# Duty and background transmission of a line mask from its two-beam image

## Problem

A mask carries a line grating of pitch $p$ = 130 nm, with all lengths referred to the wafer. In each period a clear opening of width $dp$ transmits the amplitude $1$ and the background transmits the amplitude $-t$, where $0<d<1$ and $0\le t\le 1$. The intensity transmission of the background is $T=t^2$. The grating is imaged by a dry ArF system of wavelength $\lambda$ = 193 nm and numerical aperture NA = 0.93. Neither the duty $d$ nor the amplitude $t$ is known.

The model rests on three premises.

- The field is scalar and the mask is thin, so its transmission does not depend on the direction of illumination.
- A direction in the plane perpendicular to the lines is labelled by $\sigma$, its direction sine divided by NA. The pupil function $P(\sigma)$ is zero for $|\sigma|>1$, is nonzero for $|\sigma|\le 1$, and is symmetric: $P(-\sigma)=P(\sigma)$.
- Distinct source points are mutually incoherent. Every intensity is divided by the intensity that a fully clear mask gives under the same source.

Two sources are used. The dipole consists of two equally strong points at $\sigma=\pm\Delta/2$, with $\Delta=\lambda/(p\,\mathrm{NA})$. The axial source is a single point at $\sigma=0$. The readings below were made for this exercise and are rounded as data are. Their errors are taken to be independent, with zero mean and the standard uncertainties listed.

| Source | Quantity | Reading | Standard uncertainty |
|---|---|---|---|
| dipole | image maximum $I_+$ | 0.499 | $u_+$ = 0.004 |
| dipole | image minimum $I_-$ | 0.0058 | $u_-$ = 0.0005 |
| axial | uniform intensity $I_{\rm ax}$ | 0.099 | $u_{\rm ax}$ = 0.002 |

The maxima of the dipole image lie at the centres of the openings.

1. Express the three readings through $d$ and $t$.
2. Find all masks that reproduce the two dipole readings.
3. Use the axial reading to decide between them.
4. Propagate the errors of the dipole readings to $d$ and $t$, including their correlation.
5. Find the masks of unit contrast that keep the maximum at the opening, and the brightest of them under an upper bound on $t$. Correct the inferred mask to unit contrast, first at fixed $d$ and then at fixed $t$.
6. Find the uncertainties of both corrections.
7. Find the effect of a common relative gain error $g$ = 0.01, and of a common offset $f$ = 0.0005, in the dipole readings.
8. After the correction at fixed $d$, which readings give the finer test that the mask has reached unit contrast?

## Solution

### 1. The forward model

Put $x=0$ at the centre of an opening. The transmission $m(x)$ is the constant $-t$ plus a slit of height $1+t$ and width $dp$ in each period. Its Fourier coefficients $c_n=p^{-1}\int_{-p/2}^{p/2}m(x)\,e^{-2\pi i n x/p}\,dx$ are real, and the lowest ones are

$$c_0=d-t(1-d),\qquad c_{1}=c_{-1}=(1+t)\,s,\qquad s=\frac{\sin\pi d}{\pi}. \tag{1}$$

Order $n$ of a source point $\sigma$ meets the pupil at $\sigma+n\Delta$, and here $\Delta$ = 1.596. For the point $\sigma=-\Delta/2$, orders $0$ and $1$ lie on opposite sides of the axis at $|\sigma|$ = 0.798, inside the pupil. The next orders, $-1$ and $2$, lie at $|\sigma|$ = 2.395, outside it. By the symmetry of the pupil the two transmitted orders receive the same factor, so the image field is

$$E(x)=P(\Delta/2)\left(c_0\,e^{-i\pi x/p}+c_1\,e^{i\pi x/p}\right).$$

A clear mask gives the intensity $|P(\Delta/2)|^2$, and the normalisation removes this factor. The other pole transmits orders $0$ and $-1$ and gives the same intensity, because $c_{-1}=c_1$. The dipole image is therefore

$$I(x)=c_0^2+c_1^2+2c_0c_1\cos\frac{2\pi x}{p}. \tag{2}$$

Under the axial source the orders $\pm1$ lie at $\pm\Delta$, outside the pupil, and order $0$ makes a uniform image. Both selections of orders hold for $1<\Delta<2$, which is the range of pitches covered by this solution.

Equation (1) gives $c_1>0$. The maximum lies at $x=0$, so (2) requires $c_0>0$. The readings are then

$$I_\pm=(c_0\pm c_1)^2,\qquad I_{\rm ax}=c_0^2. \tag{3}$$

The contrast $V=(I_+-I_-)/(I_++I_-)$ obeys

$$V=\frac{2c_0c_1}{c_0^2+c_1^2},\qquad 1-V=\frac{(c_1-c_0)^2}{c_0^2+c_1^2}. \tag{4}$$

The data give $V$ = 0.977. Since $V$ depends on the ratio $c_1/c_0$ alone, it supplies one condition for two unknowns. The absolute level of the image supplies the second.

### 2. Inversion of the dipole readings

Define $A=\sqrt{I_+}$ = 0.7064 and $B=\sqrt{I_-}$ = 0.0762. By (3), $c_0+c_1=A$ and $|c_1-c_0|=B$. The image does not show which order is the stronger, so there are two solutions:

$$c_0=\frac{A-\varepsilon B}{2},\qquad c_1=\frac{A+\varepsilon B}{2},\qquad \varepsilon=\pm1. \tag{5}$$

To pass from the amplitudes to the mask, introduce the background fraction $w=1-d$. Since $\sin\pi d=\sin\pi w$, equation (1) becomes

$$1-c_0=(1+t)\,w,\qquad c_1=(1+t)\,\frac{\sin\pi w}{\pi}.$$

The factor $1+t$ cancels in the quotient, which leaves one equation for $w$ and an explicit formula for $t$:

$$\frac{\sin\pi w}{\pi w}=R\equiv\frac{c_1}{1-c_0},\qquad t=\frac{1-c_0}{w}-1. \tag{6}$$

The derivative of $(\sin y)/y$ is $-(\sin y-y\cos y)/y^2$. The bracket vanishes at $y=0$ and has the derivative $y\sin y$, which is positive for $0<y<\pi$. The bracket is thus positive in that interval, and the left side of (6) falls strictly from $1$ to $0$ as $w$ goes from $0$ to $1$. Each $R$ between $0$ and $1$ has one root and no other.

Solving (6) for both signs gives two candidates.

| $\varepsilon$ | $c_0$ | $c_1$ | $R$ | $d$ | $t$ | $T$ in percent |
|---|---|---|---|---|---|---|
| $+1$ | 0.3151 | 0.3913 | 0.5713 | 0.4498 | 0.2447 | 5.99 |
| $-1$ | 0.3913 | 0.3151 | 0.5177 | 0.4097 | 0.0312 | 0.10 |

Both candidates satisfy $0\le t\le1$. Equation (2) is symmetric in $c_0$ and $c_1$, so they give the same dipole image at every $x$, and further sampling of that image cannot separate them.

### 3. Choice of the candidate

The axial reading measures $c_0^2$ and so breaks the symmetry. To judge its agreement with a candidate we need the uncertainty of the predicted value. Errors are propagated to first order throughout. From $\delta A=\tfrac{1}{2}\,\delta I_+/A$ and $\delta B=\tfrac{1}{2}\,\delta I_-/B$,

$$u_A=\frac{1}{2}\,\frac{u_+}{A},\qquad u_B=\frac{1}{2}\,\frac{u_-}{B}, \tag{7}$$

which gives $u_A$ = 0.0028 and $u_B$ = 0.0033. The minimum is read with the smaller absolute uncertainty, yet $u_B$ exceeds $u_A$, because the square root divides that uncertainty by the small amplitude $B$.

The errors of $A$ and $B$ are independent. By (5), $c_0$ then has the uncertainty $u_c=\tfrac{1}{2}\sqrt{u_A^2+u_B^2}$ = 0.0022 for either sign, and the prediction $c_0^2$ has the uncertainty $2c_0u_c$. The axial reading is independent of the prediction, so the discrepancy in units of its own standard uncertainty is

$$z=\frac{I_{\rm ax}-c_0^2}{\sqrt{u_{\rm ax}^2+4c_0^2u_c^2}}.$$

For $\varepsilon=+1$ the prediction is 0.0993 and $z$ = -0.12. For $\varepsilon=-1$ it is 0.1531 and $z$ = -20.6. The first candidate agrees within one standard uncertainty, and the second misses by more than ten. **We adopt $\varepsilon=+1$: the first order is stronger than the zeroth, and $c_1-c_0=B$.**

The axial reading has served to choose the sign. The estimates below and their uncertainties are formed from $I_+$ and $I_-$.

### 4. Errors of the duty and the transmission

Write $k=\cos\pi d$, which equals $ds/dd$. The differentials of (1) are

$$\delta c_0=(1+t)\,\delta d-w\,\delta t,\qquad \delta c_1=(1+t)\,k\,\delta d+s\,\delta t.$$

The determinant of this system is $(1+t)D$, where

$$D=s+wk=\frac{\sin\pi w-\pi w\cos\pi w}{\pi}.$$

The numerator is the bracket shown to be positive in part 2, so $D>0$ and the system can be inverted for all $0<d<1$. The combination $s\,\delta c_0+w\,\delta c_1$ eliminates $\delta t$, and the combination $\delta c_1-k\,\delta c_0$ eliminates $\delta d$:

$$\delta d=\frac{s\,\delta c_0+w\,\delta c_1}{(1+t)D},\qquad \delta t=\frac{\delta c_1-k\,\delta c_0}{D}.$$

Inserting (5) with $\varepsilon=+1$ gives

$$\delta d=\frac{(w+s)\,\delta A+(w-s)\,\delta B}{2(1+t)D},\qquad \delta t=\frac{(1-k)\,\delta A+(1+k)\,\delta B}{2D}. \tag{8}$$

At the inferred mask $s$ = 0.3144, $k$ = 0.1572 and $D$ = 0.4008.

Any derived quantity $q$ has an error of the form $\delta q=a_q\,\delta A+b_q\,\delta B$. Averaging products of such errors, with $\delta A$ and $\delta B$ independent, yields

$$u_q^2=a_q^2u_A^2+b_q^2u_B^2,\qquad \operatorname{cov}(q,r)=a_qa_r\,u_A^2+b_qb_r\,u_B^2. \tag{9}$$

The coefficients read from (8) give this budget.

| $q$ | $a_q$ | $b_q$ | $a_qu_A$ | $b_qu_B$ | $u_q$ |
|---|---|---|---|---|---|
| $d$ | 0.866 | 0.236 | 0.0025 | 0.0008 | 0.0026 |
| $t$ | 1.051 | 1.443 | 0.0030 | 0.0047 | 0.0056 |

The inferred mask has

**$d$ = 0.4498 ± 0.0026 and $t$ = 0.2447 ± 0.0056.**

Its opening is 58.47 ± 0.33 nm wide. With $u_T=2t\,u_t$, its background transmits $T$ = 5.99 ± 0.27 percent.

The image maximum supplies 91 percent of the variance of $d$, and the image minimum supplies 72 percent of the variance of $t$. All four coefficients in (8) are positive, because $s<w$ and $|k|<1$. An error in either reading therefore moves $d$ and $t$ in the same direction, and their correlation coefficient is positive: $\rho=\operatorname{cov}(d,t)/(u_du_t)$ = 0.76.

### 5. The joint optimum of duty and transmission

Consider masks with the maximum at the opening, so that $c_0>0$. By (4), such a mask has the contrast $1$ if and only if $c_1=c_0$. With the abbreviation $h=w+s=1-d+s$, equation (1) gives

$$c_1-c_0=(1+t)\,h-1. \tag{10}$$

The right side vanishes when $t$ takes the value

$$\boxed{\,t_*(d)=\frac1h-1=\frac{d-s}{1-d+s}\,} \tag{11}$$

Both orders then have the amplitude $c_*=s/h$. This is positive, so the maximum stays at the opening, and (2) becomes $I(x)=4c_*^2\cos^2(\pi x/p)$. At $d=1/2$, equation (11) gives $t_*=(\pi-2)/(\pi+2)$ = 0.222, an intensity transmission of 4.9 percent.

Unit contrast with the maximum at the opening thus defines a curve in the plane of $d$ and $t$. Since $dh/dd=k-1$, the changes along this curve are

$$t_*'=\frac{1-k}{h^2}>0,\qquad c_*'=\frac{kh+s(1-k)}{h^2}=\frac{D}{h^2}>0, \tag{12}$$

where a prime denotes the derivative with respect to $d$. As $d$ goes from $0$ to $1$, $h$ falls from $1$ to $0$ and $t_*$ rises from $0$ without bound. Each $t>0$ therefore has one duty $d_*$ of unit contrast with the maximum at the opening. By (11), this duty is the root of

$$d_*-\frac{\sin\pi d_*}{\pi}=\frac{t}{1+t}. \tag{13}$$

By (12), the required transmission and the peak intensity $4c_*^2$ rise together along the curve. **Under a bound $t\le t_{\max}$, the brightest of these masks has $t=t_{\max}$ and the duty given by (13).** For the bound $t\le1$ of the model, the right side of (13) is $1/2$.

| Mask | $d$ | $t$ | $T$ in percent | $I_+$ | $V$ |
|---|---|---|---|---|---|
| as inferred | 0.4498 | 0.2447 | 5.99 | 0.499 | 0.977 |
| corrected at fixed $d$ | 0.4498 | 0.1566 | 2.45 | 0.529 | 1 |
| corrected at fixed $t$ | 0.5146 | 0.2447 | 5.99 | 0.627 | 1 |
| brightest with $t\le1$ | 0.7353 | 1 | 100 | 0.886 | 1 |

The inferred background transmits more than unit contrast requires at the inferred duty. Either the background is darkened or the opening is widened. Widening leads to the point of the curve with the larger duty, and so to the brighter image.

The inferred mask lies above the curve of unit contrast $t_*(d)$ in the plane of $d$ and $t$, and the rejected candidate lies below it. They sit on the curves $c_1-c_0=\pm B$, which by (10) are $t=(1\pm B)/h-1$, drawn with $B$ held at 0.0762. The two corrections reach the middle curve by moving straight down from the inferred mask to $t_*$ = 0.1566, or straight to the right to $d_*$ = 0.5146.

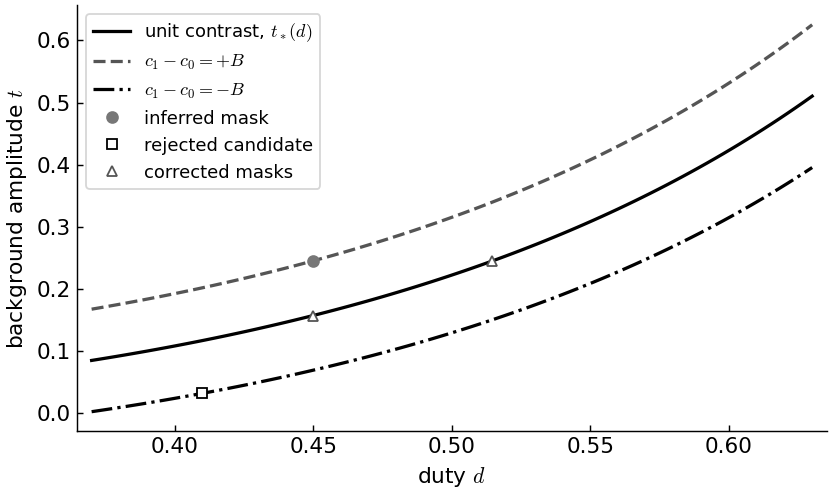

### 6. Errors of the corrections

**At fixed duty.** The target $t_*$ depends on the data through $d$, so its uncertainty is $t_*'u_d$, with $t_*'$ = 1.128. The result is $t_*$ = 0.1566 ± 0.0029, or $T_*=t_*^2$ = 2.45 ± 0.09 percent.

The amount by which the amplitude must be lowered is $M=t-t_*$. Equations (10) and (11) give

$$M=\frac{c_1-c_0}{h}, \tag{14}$$

which is $B/h$ for the inferred mask. Differentiating, with $\delta(1/h)=t_*'\,\delta d$, gives

$$\delta M=\frac{\delta B}{h}+B\,t_*'\,\delta d.$$

The coefficients for (9) are thus $a_M=B\,t_*'a_d$ = 0.074 and $b_M=1/h+B\,t_*'b_d$ = 1.177. The correction is

**$M$ = 0.0881 ± 0.0039.**

The image minimum supplies 99.7 percent of its variance, because the error of the maximum enters with the small factor $B$.

The same variance follows from $\delta M=\delta t-t_*'\,\delta d$:

$$u_M^2=u_t^2+(t_*'u_d)^2-2t_*'\operatorname{cov}(d,t).$$

Dropping the covariance would give 0.0063, an overestimate. An error in either dipole reading alone that raises the inferred $t$ also raises the inferred $d$, and with it the target $t_*$, so part of the error cancels in the difference.

**At fixed transmission.** The opening must be widened by $W=p\,(d_*-d)$. Differentiating (13) gives

$$\delta d_*=\gamma\,\delta t,\qquad \gamma=\frac{1}{(1+t)^2\,(1-\cos\pi d_*)},$$

with $\gamma$ = 0.617. Hence $d_*$ = 0.5146 ± 0.0035. The error of the widening is $\delta W=p\,(\gamma\,\delta t-\delta d)$. Its coefficients are $a_W=p\,(\gamma a_t-a_d)$ = -28.3 nm and $b_W=p\,(\gamma b_t-b_d)$ = 85.1 nm, and (9) gives

**$W$ = 8.42 ± 0.29 nm.**

**Check of the linearisation.** Move one dipole reading at a time up and down by its standard uncertainty, and solve the nonlinear equations (5), (6), (11) and (13) again. Half the difference between the two results takes the place of $a_qu_A$ or $b_qu_B$. For each of $d$, $t$, $M$ and $W$, both half-differences agree with the first-order terms to within 1 percent.

### 7. Errors common to both readings

An error shared by the readings does not average as in (9). Its two contributions are added with their signs, as $\delta q=a_q\,\delta A+b_q\,\delta B$. A gain error means $\delta I_\pm=gI_\pm$, and an offset means $\delta I_\pm=f$. To first order,

$$\text{gain: }\ \delta A=\frac{gA}{2},\quad \delta B=\frac{gB}{2};\qquad \text{offset: }\ \delta A=\frac{1}{2}\,\frac{f}{A},\quad \delta B=\frac{1}{2}\,\frac{f}{B}.$$

The inferred values shift as follows.

| Common error | $\delta d$ | $\delta t$ | $\delta M$ | $\delta W$ in nm |
|---|---|---|---|---|
| gain, $g$ = 0.01 | 0.0032 | 0.0043 | 0.0007 | -0.07 |
| offset, $f$ = 0.0005 | 0.0011 | 0.0051 | 0.0039 | 0.27 |

The gain error changes $A$ by 9.3 times as much as $B$, but $M$ is only weakly sensitive to $A$. This error shifts $t$ and $t_*$ by similar amounts and leaves a smaller shift in their difference. The offset acts mainly through $B$, since $\delta B/\delta A=A/B$ = 9.3. A positive offset makes the two orders appear more unequal than they are, so both corrections come out too large.

### 8. Testing the corrected mask

Let the duty stay at its inferred value, let the readings keep their uncertainties, and let $M$ now denote the residual error of the background amplitude. By (3) and (14), the image minimum is

$$I_-=h^2M^2.$$

It is quadratic in $M$ and does not give its sign. The uncertainty $u_B$ in (7) diverges as $B\to0$, so we use the quadratic relation itself. The minimum stays below its standard uncertainty $u_-$ as long as $|M|<\sqrt{u_-}/h$, and this threshold is 0.026.

The maximum and the axial reading together give the signed difference of the orders. From (3), $c_1-c_0=(c_0+c_1)-2c_0$ can be written with these two readings, and (14) becomes

$$M=\frac{\sqrt{I_+}-2\sqrt{I_{\rm ax}}}{h}.$$

At unit contrast $I_+=4c_*^2$ and $I_{\rm ax}=c_*^2$. The numerator vanishes there, so an error in $h$ does not enter at first order. Using $hc_*=s$,

$$\delta M=\frac1s\left(\frac{\delta I_+}{4}-\delta I_{\rm ax}\right),\qquad u_M=\frac1s\sqrt{\left(\frac{u_+}{4}\right)^2+u_{\rm ax}^2}.$$

This uncertainty is 0.0071, smaller than the threshold of the minimum by a factor of 3.6. **The pair $I_+$ and $I_{\rm ax}$ gives the finer test.**

### Comparison with the generating parameters

The readings were generated from (1) and (3) with the assumed model parameters $d$ = 0.45 and $T$ = 0.06, that is $t$ = 0.2449, and were then rounded. For this model mask (11) gives $t_*$ = 0.1569, or $T_*$ = 2.46 percent. The inferred values $d$ = 0.4498, $t$ = 0.2447 and $t_*$ = 0.1566 each lie within one standard uncertainty of the generating value.